Two layers of boron nitride lie in parallel orientation, free-standing and with no external field. The upper one slides rigidly along a bond direction, carrying the boron atom marked in black. The curve gives the electrostatic potential above the pair minus that below it. Its shape is the simplest wave that the lattice symmetry allows, its height rests on a rough dipole density of 2 pC/m, and its sign is taken from a simple electronic model.

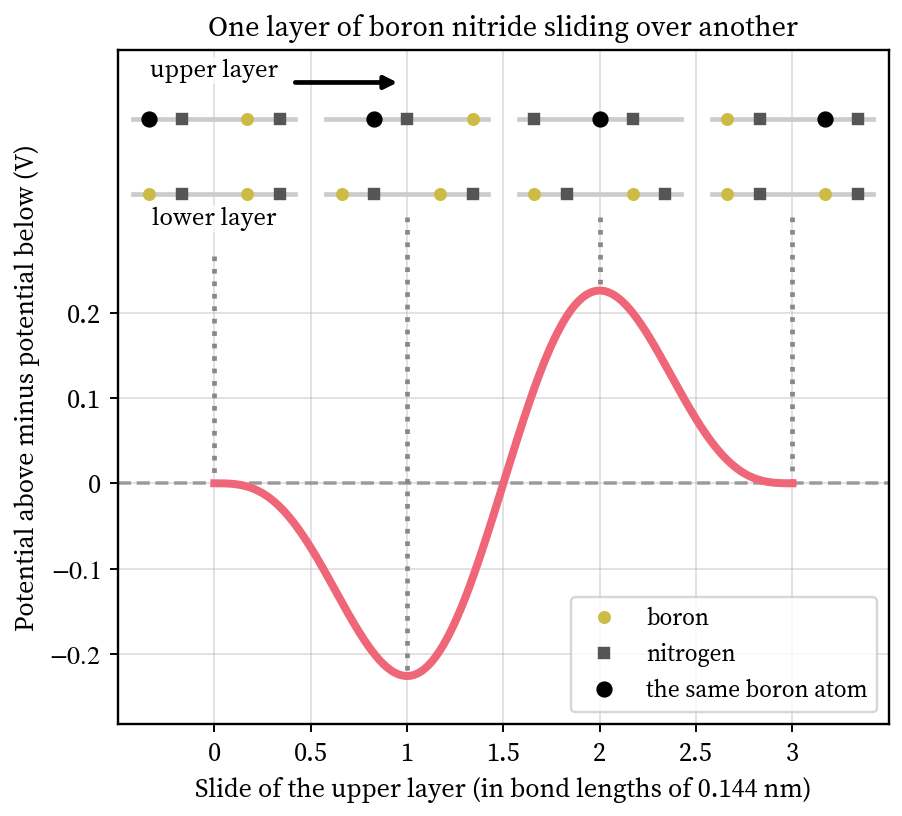

**Problem.** Follow the black atom from slide 0 to slide 3.

(a) How much charge has changed layers at slide 1, and what does the next bond length do to it?
(b) The potential difference vanishes at slides 0 and 1.5. Near which of the two does a small slide produce more voltage, and why?

Use a layer spacing $d = 0.333$ nm and a cell area $A = 0.0541$ nm².

**Solution (a).** At slide 1, look at what lies directly beneath the black atom. This stacking makes the two layers inequivalent, so a vertical dipole is allowed. Its density is $p = \varepsilon_0\,\Delta V$, where $\Delta V$ is the plotted difference. The trough reads about $-0.23$ V, so

$$p \approx (8.85\times10^{-12}\ \text{F/m})(-0.23\ \text{V}) \approx -2.0\times10^{-12}\ \text{C/m}.$$

The dipole points down: the upper layer is the negative one. Treated as two thin charged sheets, the layers have exchanged

$$\frac{|p|A}{ed} \approx 0.002\ \text{electron per cell}.$$

Now move to slide 2. The black atom stands over an empty hexagon centre, and its layer's nitrogen has taken over the vertical pairing. The curve has changed sign at equal size, so the equivalent of 0.004 electron per cell has gone down, while the atom itself has only moved 0.144 nm sideways.

**Solution (b).** Go half a bond length to the right from each zero, and compare the heights at 0.5 and at 2. The second is three times the first in size. The start is the insensitive place, and symmetry says why.

- Mirroring the pair in its midplane turns a slide $s$ into $-s$ and reverses $\Delta V$. Around slide 0, only odd powers of $s$ survive.
- At slide 0 there is also a threefold axis. Equal slides in three directions 120° apart must give equal voltages, yet their vectors add to zero, so a linear term would have to give voltages that add to zero. It must vanish.

The first surviving term is cubic. Test this at slide 0.25: starting from $-0.075$ V at 0.5, a linear law predicts about $-0.04$ V and a cubic one about $-0.01$ V. The curve decides.

At slide 1.5 the threefold axis is gone, a linear term is allowed, and the black atom crosses zero on the steepest part of its journey.